\section*{Currie decision and detection limits with a paired blank}

I want two numbers for a measurement in which a blank count is subtracted from a sample count. The first is the decision limit $L_C$, the threshold that an observed net count must exceed before I report the analyte as detected. The second is the detection limit $L_D$, the smallest true mean net count for which the observed net count exceeds that threshold with a prescribed probability. So $L_C$ is to be compared with a reading, while $L_D$ is a value of the mean that lies behind the readings. I express both in counts and convert to a concentration afterwards.

\subsection*{Premises and conventions}

\textbf{P1. Counting.} I count the sample once and the blank once, in the same channel and for the same time $t$. The two numbers of counts, $N_s$ and $N_b$, are independent Poisson variables.

\textbf{P2. Means.} The background has a constant rate $r_b$, the same in the sample and in the blank, so its mean count in either measurement is $B=r_b t>0$. The analyte adds a mean count $S\ge 0$ to the sample and nothing to the blank. With angle brackets for expectation values,
\begin{equation}
\langle N_b\rangle=B,\qquad \langle N_s\rangle=B+S .
\label{eq:means}
\end{equation}

\textbf{P3. Decision rule.} I form the net count
\begin{equation}
D=N_s-N_b
\label{eq:net}
\end{equation}
and report a detection when $D>L_C$. What I subtract is the random count $N_b$ of the one blank paired with the sample. The threshold $L_C$ is a fixed number, calculated from the mean $B$, which I treat as a given parameter.

\textbf{P4. Risks.} A false positive is a reported detection when $S=0$, and I allow it the probability $\alpha$. A false negative is a failure to report a detection when $S>0$, and I allow it the probability $\beta$ at $S=L_D$. Both risks lie strictly between $0$ and $1/2$. Writing $P_S$ for a probability calculated at the mean net count $S$, I define the two limits by
\begin{equation}
P_0(D>L_C)=\alpha,\qquad P_{L_D}(D\le L_C)=\beta .
\label{eq:defs}
\end{equation}

\textbf{P5. Normal approximation.} I take $B$ to be large, and in \eqref{eq:defs} I replace the distribution of $D$ by the normal distribution with the same mean and variance. I show below that this is the limiting distribution for $B\to\infty$.

I write $\Phi$ for the standard normal distribution function and $z_p$ for its upper quantile:
\begin{equation}
\Phi(x)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{x}e^{-v^2/2}\,dv,\qquad 1-\Phi(z_p)=p .
\label{eq:Phi}
\end{equation}
The integrand is positive and even, so $\Phi$ increases strictly and $\Phi(-x)=1-\Phi(x)$. It follows that $z_p$ is unique, that $\Phi(-z_p)=p$, and that $z_p>0$ for $p<1/2$. The quantiles are one-sided, because the rule in P3 reports a detection for a large positive $D$ and none for a negative $D$.

\subsection*{Mean and variance of the net count}

I need the mean and the variance of $D$, and for the normal limit I need its higher cumulants as well, so I start from the generating function. A Poisson variable $N$ of mean $\mu$ takes the value $n=0,1,2,\dots$ with probability $e^{-\mu}\mu^n/n!$. Summing the exponential series gives
\begin{equation}
\langle e^{sN}\rangle=e^{-\mu}\sum_{n=0}^{\infty}\frac{(\mu e^{s})^n}{n!}=\exp\!\left[\mu\,(e^{s}-1)\right],
\label{eq:mgf}
\end{equation}
and the series converges for every complex $s$. By the independence in P1, the expectation of $e^{sD}=e^{sN_s}e^{-sN_b}$ is the product of two such expressions, one with mean $B+S$ and argument $s$, the other with mean $B$ and argument $-s$. Hence $\langle e^{sD}\rangle=e^{K(s)}$, with the cumulant generating function
\begin{equation}
K(s)=(B+S)(e^{s}-1)+B\,(e^{-s}-1).
\label{eq:K}
\end{equation}
Substituting $e^{\pm s}=\cosh s\pm\sinh s$ separates the even part from the odd part:
\begin{equation}
K(s)=(2B+S)(\cosh s-1)+S\sinh s .
\label{eq:Khyp}
\end{equation}
The cumulant $\kappa_j$ is the $j$th derivative of $K$ at $s=0$. From \eqref{eq:Khyp}, every cumulant of odd order equals $S$ and every cumulant of even order equals $2B+S$. The first two are the mean and the variance:
\begin{equation}
\langle D\rangle=S,\qquad \sigma^2(S)=2B+S .
\label{eq:moments}
\end{equation}
The background cancels in the mean, so $D$ is an unbiased estimate of $S$. In the variance it enters twice, once through the sample and once through the blank, because the sign with which a count enters $D$ disappears on squaring. I name the standard deviation in the absence of analyte $\sigma_0$, so that
\begin{equation}
\sigma_0=\sqrt{2B},\qquad \sigma^2(S)=\sigma_0^2+S .
\label{eq:sigma0}
\end{equation}
These results follow from P1 and P2 with the definition \eqref{eq:net}; I have not yet used P5.

\subsection*{The normal limit}

I standardise the net count as $Z=(D-S)/\sigma$, where $\sigma$ stands for $\sigma(S)$. Its cumulant generating function is $K_Z(u)=K(u/\sigma)-Su/\sigma$. Inserting \eqref{eq:Khyp} and expanding in powers of $u$, I get
\begin{equation}
\begin{split}
K_Z(u)&=\sigma^2\left(\cosh\frac{u}{\sigma}-1\right)+S\left(\sinh\frac{u}{\sigma}-\frac{u}{\sigma}\right)\\
&=\frac{u^2}{2}+\frac{S\,u^3}{6\sigma^3}+\frac{u^4}{24\sigma^2}+\dots
\end{split}
\label{eq:KZ}
\end{equation}
The term of order $j\ge3$ is $\kappa_j u^j/(j!\,\sigma^j)$. Each $\kappa_j$ is either $S$ or $\sigma^2$, and $0\le S\le\sigma^2$, so the magnitude of this term is at most $|u|^j/(j!\,\sigma^{j-2})$. For $\sigma\ge1$ I can replace $\sigma^{j-2}$ by $\sigma$ without lowering the bound, and summing over $j$ gives
\begin{equation}
\left|K_Z(u)-\frac{u^2}{2}\right|\le\frac{1}{\sigma}\sum_{j=3}^{\infty}\frac{|u|^j}{j!}\le\frac{e^{|u|}}{\sigma}.
\label{eq:bound}
\end{equation}
Since $\sigma\ge\sqrt{2B}$, the right side tends to zero as $B\to\infty$ at each real $u$, whatever value $S$ takes. The moment generating function of $Z$ therefore tends to $e^{u^2/2}$, which is that of the standard normal distribution. The continuity theorem for moment generating functions requires convergence on an interval around $u=0$, which I have, and it gives the convergence of the distribution of $Z$ to $\Phi$. Premise P5 consists in using this limit at finite $B$:
\begin{equation}
P_S(D\le x)=\Phi\!\left(\frac{x-S}{\sqrt{\sigma_0^2+S}}\right).
\label{eq:normal}
\end{equation}

\subsection*{The decision limit}

With no analyte present, the net count is centred on zero and has the standard deviation $\sigma_0$. I put $S=0$ and $x=L_C$ in \eqref{eq:normal}, and the first condition in \eqref{eq:defs} becomes
\begin{equation}
1-\Phi\!\left(\frac{L_C}{\sigma_0}\right)=\alpha .
\label{eq:fp}
\end{equation}
Comparison with \eqref{eq:Phi} shows that the argument of $\Phi$ must be $z_\alpha$, and so
\begin{equation}
L_C=z_\alpha\sigma_0=z_\alpha\sqrt{2B}.
\label{eq:LC}
\end{equation}
The left side of \eqref{eq:fp} decreases as the threshold rises. Thus \eqref{eq:LC} is the lowest threshold that keeps the false-positive probability from exceeding $\alpha$. It is positive, and it does not depend on $\beta$.

\subsection*{The detection limit}

I now hold the threshold at $L_C$ and let the true signal vary. By \eqref{eq:normal}, the probability of missing a signal of mean $S$ is
\begin{equation}
P_S(D\le L_C)=\Phi\bigl(-g(S)\bigr),\qquad g(S)=\frac{S-L_C}{\sqrt{\sigma_0^2+S}} .
\label{eq:miss}
\end{equation}
At $S=L_C$ the function $g$ vanishes and this probability is $1/2$. A sample whose true mean sits at the decision limit is therefore missed half of the time, and a risk $\beta<1/2$ calls for a larger signal.

Raising $S$ moves the distribution upwards but also widens it, so I have to establish that the probability of a miss falls steadily. Differentiating,
\begin{equation}
g'(S)=\frac{1}{(\sigma_0^2+S)^{1/2}}-\frac{S-L_C}{2(\sigma_0^2+S)^{3/2}}
=\frac{2\sigma_0^2+S+L_C}{2(\sigma_0^2+S)^{3/2}}>0 .
\label{eq:gprime}
\end{equation}
The function $g$ is continuous, starts at $g(0)=-z_\alpha$, increases strictly, and grows without bound as $S\to\infty$. It takes the value $z_\beta$ once. That point is $L_D$, and every larger signal is missed with a probability below $\beta$. The second condition in \eqref{eq:defs} thus reads $g(L_D)=z_\beta$, or
\begin{equation}
L_D=L_C+z_\beta\sqrt{\sigma_0^2+L_D}.
\label{eq:implicit}
\end{equation}
The unknown appears under the root because the counts from the analyte carry their own Poisson variance.

To solve \eqref{eq:implicit} I set $y=L_D-L_C$, which the equation requires to be positive. Squaring gives $y^2=z_\beta^2(\sigma_0^2+L_C+y)$, that is,
\begin{equation}
y^2-z_\beta^2\,y-z_\beta^2\,(\sigma_0^2+L_C)=0 .
\label{eq:quadratic}
\end{equation}
The constant term is negative, so the two roots are real and have opposite signs. The negative root was introduced by the squaring, and I discard it. The positive root gives
\begin{equation}
L_D=L_C+\frac{z_\beta^2}{2}+z_\beta\sqrt{\sigma_0^2+z_\alpha\sigma_0+\frac{z_\beta^2}{4}},
\label{eq:general}
\end{equation}
where I have used \eqref{eq:LC} under the root. This holds for any pair of risks allowed by P4.

\subsection*{Equal risks}

For $\alpha=\beta$ I write $z=z_\alpha=z_\beta$. The expression under the root in \eqref{eq:general} is then a perfect square,
\begin{equation}
\sigma_0^2+z\sigma_0+\frac{z^2}{4}=\left(\sigma_0+\frac{z}{2}\right)^2 ,
\label{eq:square}
\end{equation}
and $\sigma_0+z/2$ is positive, so I can take the root directly:
\begin{equation}
L_D=z\sigma_0+\frac{z^2}{2}+z\left(\sigma_0+\frac{z}{2}\right)=z^2+2z\sigma_0=z^2+2L_C .
\label{eq:LD}
\end{equation}
I confirm this in the unsquared equation. The variance at the detection limit is $\sigma_0^2+z^2+2z\sigma_0=(\sigma_0+z)^2$, so
\begin{equation}
\sigma(L_D)=\sigma_0+z .
\label{eq:sigmaD}
\end{equation}
The right side of \eqref{eq:implicit} becomes $z\sigma_0+z(\sigma_0+z)$, which is \eqref{eq:LD} again.

Equation \eqref{eq:sigmaD} also explains the constant term. The detection limit lies $z$ standard deviations of the blank-level distribution above zero, plus a further $z$ standard deviations of the distribution at $L_D$. If the two widths were equal, the sum would be $2L_C$. The second width is larger by $z$ counts, and $z$ times this excess is the term $z^2$.

I now choose $\alpha=\beta=0.05$. Solving \eqref{eq:Phi} for the quantile gives $z=1.6449$. With $\sigma_0=\sqrt{2B}$, equations \eqref{eq:LC} and \eqref{eq:LD} become
\begin{equation}
\boxed{\,L_C=\sqrt{2}\,z\,\sqrt{B}=2.33\,\sqrt{B}\,}
\label{eq:resultC}
\end{equation}
and
\begin{equation}
\boxed{\,L_D=z^2+2\sqrt{2}\,z\,\sqrt{B}=2.71+4.65\,\sqrt{B}\,}
\label{eq:resultD}
\end{equation}
with the coefficients rounded to three figures. Both limits are net counts. They hold under P1 to P5: independent Poisson counts, equal counting times, the same mean background in sample and blank, a fixed threshold calculated from that mean, and the normal approximation.

\subsection*{The share of the paired blank}

To trace the factor $\sqrt{2}$, I let the blank be counted for a time $qt$, so that its mean is $qB$, and form the net count as $N_s-N_b/q$. Dividing a variable by $q$ divides its variance by $q^2$. The mean of the net count is still $S$, and its variance is
\begin{equation}
B+S+\frac{qB}{q^2}=B\left(1+\frac{1}{q}\right)+S .
\label{eq:q}
\end{equation}
This has the form $\sigma_0^2+S$, now with $\sigma_0^2=B(1+1/q)$. My steps from \eqref{eq:normal} to \eqref{eq:LD} hold for any positive $\sigma_0$, so in the normal approximation $L_C=z\sigma_0$ and $L_D=z^2+2z\sigma_0$ carry over. For $q\to\infty$ the blank contributes no variance and $\sigma_0$ tends to $\sqrt{B}$. For the paired blank, $q=1$, it contributes as much as the background under the sample. Pairing thus multiplies $L_C$ and the second term of $L_D$ by $\sqrt{2}$ relative to a blank without uncertainty, and it leaves the term $z^2$ unchanged. From here on I return to $q=1$.

\subsection*{From counts to concentration}

I add the premise of a linear response with a known sensitivity $k$, the net count rate per unit mass concentration $c$ of the analyte, so that $S=kct$. Dividing the two limits by $kt$ and using $B=r_bt$ gives
\begin{equation}
c_C=\frac{L_C}{kt}=\frac{z}{k}\sqrt{\frac{2r_b}{t}},\qquad
c_D=\frac{L_D}{kt}=\frac{z^2}{kt}+\frac{2z}{k}\sqrt{\frac{2r_b}{t}} .
\label{eq:conc}
\end{equation}
At fixed $k$ and $r_b$, the limits in counts rise with the counting time while the limits in concentration fall. The product $c_D\sqrt{t}$ tends to the constant $2z\sqrt{2r_b}/k$ as $t\to\infty$.

\subsection*{The risks under the Poisson distribution}

I also want the risks that these limits produce when $D$ keeps the distribution given by P1 and P2, since that tests P5 at a given $B$. For an integer $m\ge0$,
\begin{equation}
\frac{\sin\left[(m+\tfrac12)\theta\right]}{\sin(\theta/2)}=1+2\sum_{j=1}^{m}\cos j\theta ,
\label{eq:dirichlet}
\end{equation}
as I see by multiplying through by $\sin(\theta/2)$, whereupon the right side telescopes. Each cosine integrates to zero between $0$ and $\pi$, so the integral of the left side over that range is $\pi$. Replacing $m$ by $-m-1$ reverses the sign of the left side, so for an integer $m\le-1$ the integral is $-\pi$. With $m=n-D$ for an integer $n$, the quantity
\begin{equation}
\frac12+\frac{1}{2\pi}\int_0^{\pi}\frac{\sin\left[(n-D+\tfrac12)\theta\right]}{\sin(\theta/2)}\,d\theta
\label{eq:indicator}
\end{equation}
therefore equals $1$ when $D\le n$ and $0$ otherwise. Its expectation is the probability that $D\le n$, which I call $F(n;S)$.

By \eqref{eq:dirichlet} the magnitude of the integrand is at most $|2(n-D)+1|$. This bound has a finite expectation because $D$ has a finite variance, so Fubini's theorem lets me take the expectation under the integral. Setting $s=-i\theta$ in \eqref{eq:Khyp} gives
\begin{equation}
\langle e^{-i\theta D}\rangle=\exp\!\left[-2(2B+S)\sin^2(\theta/2)-iS\sin\theta\right].
\label{eq:char}
\end{equation}
I multiply by $e^{i(n+1/2)\theta}$ and take the imaginary part to obtain the expectation of the sine in \eqref{eq:indicator}. The result is
\begin{equation}
F(n;S)=\frac12+\frac{1}{2\pi}\int_0^{\pi}e^{-2(2B+S)\sin^2(\theta/2)}\,
\frac{\sin\left[(n+\tfrac12)\theta-S\sin\theta\right]}{\sin(\theta/2)}\,d\theta .
\label{eq:F}
\end{equation}
Because $D$ is an integer, the condition $D\le L_C$ is the same as $D\le n_C$, where $n_C$ is the largest integer not exceeding $L_C$. The Poisson risks are then
\begin{equation}
\alpha_P=1-F(n_C;0),\qquad \beta_P=F(n_C;L_D).
\label{eq:risks}
\end{equation}

\subsection*{Numerical illustration: $^{56}$Fe by plasma mass spectrometry}

I take a model measurement in which iron is collected from a wafer surface into a solution and counted as $^{56}$Fe$^+$ in a plasma mass spectrometer. The paired blank is the same solution without the iron from the wafer. In $B$ I include everything that this blank registers in the mass-56 channel, whether it is iron from the reagents, another ion of the same nominal mass-to-charge ratio or detector background. I suppose that P1 and P2 hold, with a mean blank of $B=10000$ counts and $\alpha=\beta=0.05$.

The net count of a sample without analyte has the standard deviation $\sigma_0=141.4$ counts. Equations \eqref{eq:resultC} and \eqref{eq:resultD}, with unrounded coefficients, give
\begin{equation}
L_C=232.6\ \text{counts},\qquad L_D=467.9\ \text{counts}.
\label{eq:numbers}
\end{equation}
So $n_C=232$, and I report iron as detected when the sample count exceeds its paired blank by $233$ or more. A sample at the detection limit has a mean gross count of $10467.9$, and its net count has the standard deviation $143.1$ counts. The term $z^2$ makes up $0.58$ percent of $L_D$.

The probability density of the net count $D$ in the normal approximation is plotted for $B=10000$ counts, once without analyte and once for a sample at the detection limit. The threshold $L_C$ cuts off the area $\alpha$ from the upper tail of the first curve and the area $\beta$ from the lower tail of the second, both equal to $0.05$. The two widths are almost the same at this blank level, so the threshold lies nearly halfway between zero and $L_D$.

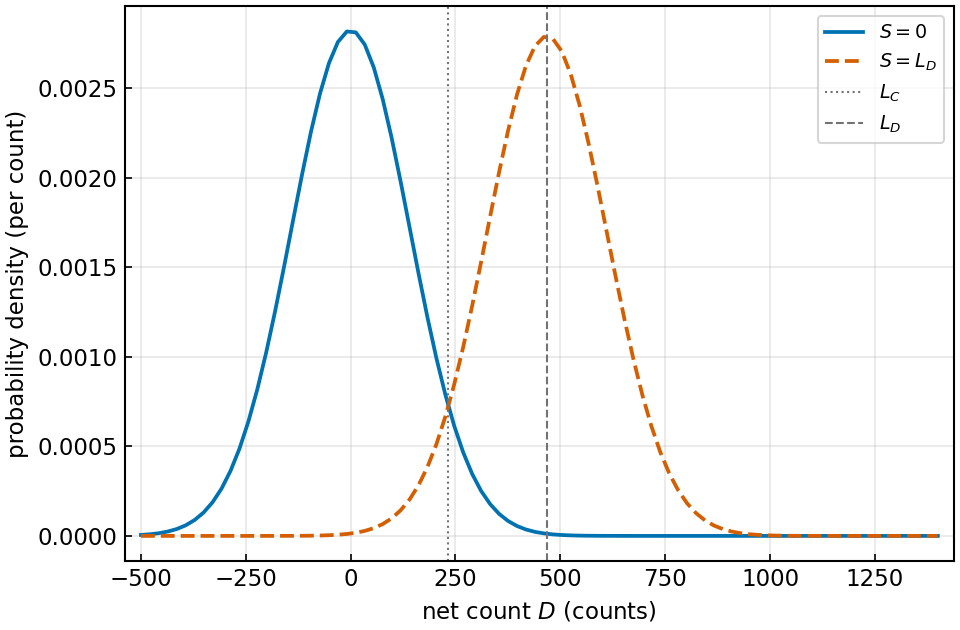

Evaluating \eqref{eq:F} numerically at these limits, I find
\begin{equation}
\alpha_P=0.05009,\qquad \beta_P=0.04991.
\label{eq:checked}
\end{equation}
At this blank level each Poisson risk differs from the nominal value by less than one part in a hundred of that value.

For the conversion to concentration I assume a counting time of $t=10$ s and a calibration in which $10^{-9}$ g\,cm$^{-3}$ of $^{56}$Fe gives a net rate of $10^{5}$ s$^{-1}$. These assumed parameters correspond to $r_b=1000$ s$^{-1}$ and $k=1.00 \times 10^{14}$ cm$^3$\,g$^{-1}$\,s$^{-1}$, and \eqref{eq:conc} gives
\begin{equation}
c_C=2.33 \times 10^{-13}\ \mathrm{g\,cm^{-3}},\qquad c_D=4.68 \times 10^{-13}\ \mathrm{g\,cm^{-3}}.
\label{eq:cnumbers}
\end{equation}
I further assume that all the $^{56}$Fe on one face of a wafer of diameter $d=300$ mm passes into a solution volume $V=1$ cm$^3$. With the atomic mass $m_{\mathrm{Fe}}=55.935$ amu, the wafer contributes $c_DV/m_{\mathrm{Fe}}$ atoms of the isotope to the solution at the detection limit. Dividing by the area of the face gives the surface detection limit of this model for $^{56}$Fe:
\begin{equation}
\Gamma_D=\frac{4\,c_DV}{\pi d^2\,m_{\mathrm{Fe}}}=7.13 \times 10^{6}\ \text{atoms per cm}^{2}.
\label{eq:surface}
\end{equation}